SPACE-TIME FACTORISATION OF THE POLARISABILITY
Solution key: GW for a vacancy supercell of MgO

PROBLEM

A closed-shell supercell has O doubly occupied and V empty orbitals. (a) Derive its independent-electron polarisability χ0 at imaginary frequency. (b) Show that χ0 is a product of two one-particle functions in imaginary time. (c) Show that a time grid of fixed size serves supercells of growing size. (d) Compare the costs. (e) Evaluate the comparison for a model of a neutral oxygen vacancy in MgO.

PREMISES AND CONVENTIONS

1. ħ = 1, so imaginary time τ has the unit of inverse energy.
2. The orbitals φ_p are real and orthonormal, with energies e_p. The index j runs over occupied orbitals, a over empty ones, p over both. The evolution is confined to the span of these O + V orbitals.
3. There is a gap: every Δ_ja = e_a − e_j is positive. The level μ lies between the highest occupied and the lowest empty energy.
4. The electrons respond independently to a given real local perturbation v(r) exp(ωt), ω > 0. This is the time factor exp(−izt) at z = iω. The polarisability is defined by

   δn(r,t) = exp(ωt) ∫ χ0(r,r',iω) v(r') dr'.

SOLUTION

(a) The pair sum

Write each occupied orbital as

   ψ_j(t) = exp(−i e_j t) [φ_j + Σ_p c_pj(t) φ_p].

Insert this into the Schrödinger equation, keep first order in v and project on φ_p. With v_pj = ∫ φ_p v φ_j dr,

   i dc_pj/dt = (e_p − e_j) c_pj + v_pj exp(ωt).

The perturbation vanishes as t → −∞, and so must c_pj. The homogeneous solution has constant modulus and is therefore excluded. What remains is

   c_pj = v_pj exp(ωt) / [iω − (e_p − e_j)].

Twice its real part is

   2 Re c_pj = −2(e_p − e_j) v_pj exp(ωt) / [(e_p − e_j)² + ω²].

The density is n = 2 Σ_j |ψ_j|², where the factor 2 counts spin. Its first-order change is

   δn(r,t) = 2 Σ_j Σ_p φ_j(r) φ_p(r) 2 Re c_pj.

If p is also occupied, the energy factor changes sign when j and p are exchanged, while φ_j φ_p v_pj does not. These terms cancel in the double sum, and the term p = j is zero. Only empty p = a contribute. Comparison with the definition of χ0 gives the Adler-Wiser form

   χ0(r,r',iω) = −2 Σ_ja φ_j(r) φ_a(r) φ_j(r') φ_a(r') w(Δ_ja,ω),
   w(Δ,ω) = 2Δ/(Δ² + ω²).   (1)

Since Δ > 0, the limit ω → 0 is finite and gives the static case.

(b) Factorisation in imaginary time

For Δ > 0,

   ∫₀^∞ exp(−Δτ) cos(ωτ) dτ = Re [1/(Δ − iω)] = Δ/(Δ² + ω²).

Hence

   w(Δ,ω) = 2 ∫₀^∞ exp(−Δτ) cos(ωτ) dτ.   (2)

In (1) the weight w couples j to a. The exponential in (2) does not, because Δ_ja = (e_a − μ) + (μ − e_j) and both brackets are positive:

   exp(−Δ_ja τ) = exp(−|e_j − μ|τ) exp(−|e_a − μ|τ).

Define, for τ ≥ 0 and with positive signs for both functions,

   G_occ(r,r',τ) = Σ_j φ_j(r) φ_j(r') exp(−|e_j − μ|τ),
   G_emp(r',r,τ) = Σ_a φ_a(r') φ_a(r) exp(−|e_a − μ|τ).

Insert (2) into (1). The sum is finite and each integral converges, so sum and integral may be exchanged. The double sum then splits into a product of single sums:

   χ0(r,r',τ) = −2 G_occ(r,r',τ) G_emp(r',r,τ),   (3)
   χ0(r,r',iω) = 2 ∫₀^∞ cos(ωτ) χ0(r,r',τ) dτ.   (4)

The 2 in (3) is the spin factor. The 2 in (4) comes from (2): it accounts for negative times when χ0(τ) is continued as an even function. Moving μ within the gap multiplies G_occ and G_emp by reciprocal factors, so χ0 does not change.

(c) A time grid independent of system size

Apply the trapezoidal rule to (4) with step s and times τ_k = ks, k = 0, ..., M. This uses N_τ = M + 1 times and replaces w by

   w_M = s [1 + 2 Σ_(k=1..M) exp(−kx) cos(ky)],   x = Δs, y = ωs.

Step error. For M → ∞ the geometric series gives w_∞ = s Re coth[(x + iy)/2]. The partial-fraction expansion of coth, summed symmetrically over the integers m, turns this into

   w_∞ = s Σ_m 2x/[x² + (y + 2πm)²].

The term m = 0 is w itself. The other terms are the error, and relative to w they amount to

   (x² + y²) Σ_(m≠0) 1/[x² + (y + 2πm)²] ≤ (x² + y²) Σ_(m≠0) 1/(y + 2πm)².

Let 0 ≤ y ≤ π. The terms m and −m together form an even convex function of y, so the last sum is largest at y = π. There the sum over all m is Σ_m 1/[π²(2m + 1)²] = 1/4, and removing m = 0 leaves

   C = 1/4 − 1/π².

Truncation error. The omitted terms are bounded by

   2s Σ_(k>M) exp(−kx) = 2s exp(−Mx)/(exp(x) − 1) ≤ 2s exp(−Mx)/x.

Division by w = 2xs/(x² + y²) gives at most (1 + ω²/Δ²) exp(−MsΔ), which decreases with Δ.

Let all transition energies lie between Δ_min and Δ_max, and all frequencies between 0 and ω_max ≤ π/s. Then

   |w_M − w|/w ≤ η,
   η = C(Δ_max² + ω_max²)s² + (1 + ω_max²/Δ_min²) exp(−MsΔ_min).   (5)

This carries over to the whole matrix. For any real grid vector u, with ρ_ja = φ_jφ_a on the grid,

   −uᵀχ0u = 2 Σ_ja w(Δ_ja,ω) (ρ_ja·u)².

Every term is non-negative, so a relative error of at most η in each weight gives a relative error of at most η in this quadratic form.

The bound η contains the spectral limits but neither O, V nor the number of grid points. One choice of s and M therefore serves every supercell within the same spectral limits.

(d) Cost

Let N_r be the number of spatial grid points and N_ω the number of frequencies. Count multiply-adds on N_r × N_r matrices.

Pair sum (1): each pair and each frequency requires one rank-one update,

   K_pair = N_ω O V N_r².

Space-time route (3), (4): each time requires O updates for G_occ, V updates for G_emp, one elementwise product and N_ω accumulations with the cosine weights,

   K_time = N_τ (O + V + N_ω + 1) N_r².

Scaling the vectors before the updates costs one power of N_r less in both routes and is left out of the counts.

Let O, V and N_r grow in proportion to the atom number N at fixed N_ω and fixed spectral limits. By (c), N_τ is then fixed too. Hence K_pair grows as N⁴, while the leading part of K_time, N_τ(O + V)N_r², grows as N³. The ratio is

   K_pair/K_time = N_ω O V / [N_τ (O + V + N_ω + 1)].   (6)

(e) Numerical illustration: oxygen vacancy in MgO

Orbitals. The supercell has 108 formula units before one neutral O atom is removed. Each formula unit brings 8 valence electrons, and the removed atom takes 6 away. With all electrons paired, O = (8 × 108 − 6)/2 = 429. The calculation keeps V = 3000 empty orbitals and N_ω = 20 frequencies up to ω_max = 30 eV.

Spectral limits. The band gap is 7.83 eV (compiled value, Miglio 2020). The doubly occupied vacancy level is assumed to lie 3 eV above the valence edge, and the empty states are assumed to begin at the conduction edge. Thus Δ_min = 7.83 − 3 = 4.83 eV. The largest transition energy is assumed to be Δ_max = 60 eV. The results below belong to this model.

Time grid. Take s = 0.0025 eV⁻¹ and M = 800, so N_τ = 801. The product ω_max s = 0.0750 is below π, as (5) requires. The two parts of the bound are

   step:        0.00418
   truncation:  0.00252
   sum η:       0.00671

The sum meets a tolerance of 0.01. Direct evaluation of the rule at three corners of the spectral range gives:

   Δ (eV)  |  ω (eV)  |  w from (1) (eV⁻¹)  |  w_M (eV⁻¹)
   4.83  |  0  |  0.41408  |  0.41406
   4.83  |  30  |  0.010462  |  0.010466
   60  |  30  |  0.026667  |  0.026729

All three relative deviations lie below η.

Cost. Equation (6) gives

   K_pair/K_time = 20 × 429 × 3000 / [801 × (429 + 3000 + 20 + 1)] = 9.31.

The space-time route thus needs fewer multiply-adds by a factor of 9.31. If O, V and N_r are doubled within the same spectral limits, s and M stay as they are and the factor becomes 18.7.

The plot below shows both counts when O, V and N_r are all scaled by a common factor q from their values in the vacancy supercell, with N_ω = 20 and N_τ = 801 held fixed. The curves cross at q ≈ 0.11: below this size the pair sum needs fewer multiply-adds, and above it the advantage of the space-time route keeps growing.

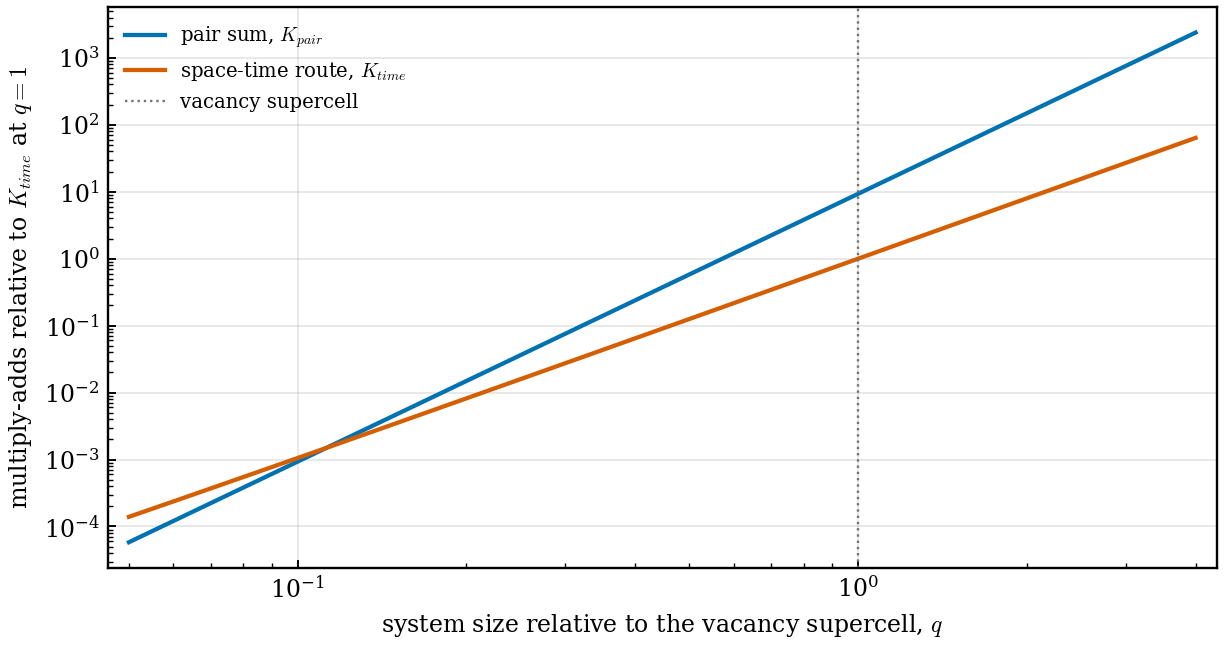

RESULT

For a gapped closed-shell system with real orbitals, χ0(r,r',τ) = −2 G_occ(r,r',τ) G_emp(r',r,τ), and twice its cosine transform over τ > 0 is the Adler-Wiser polarisability. At fixed spectral limits, tolerance and frequency number, the cost of building χ0 falls from order N⁴ to order N³. In the MgO vacancy model the count falls by a factor of 9.31.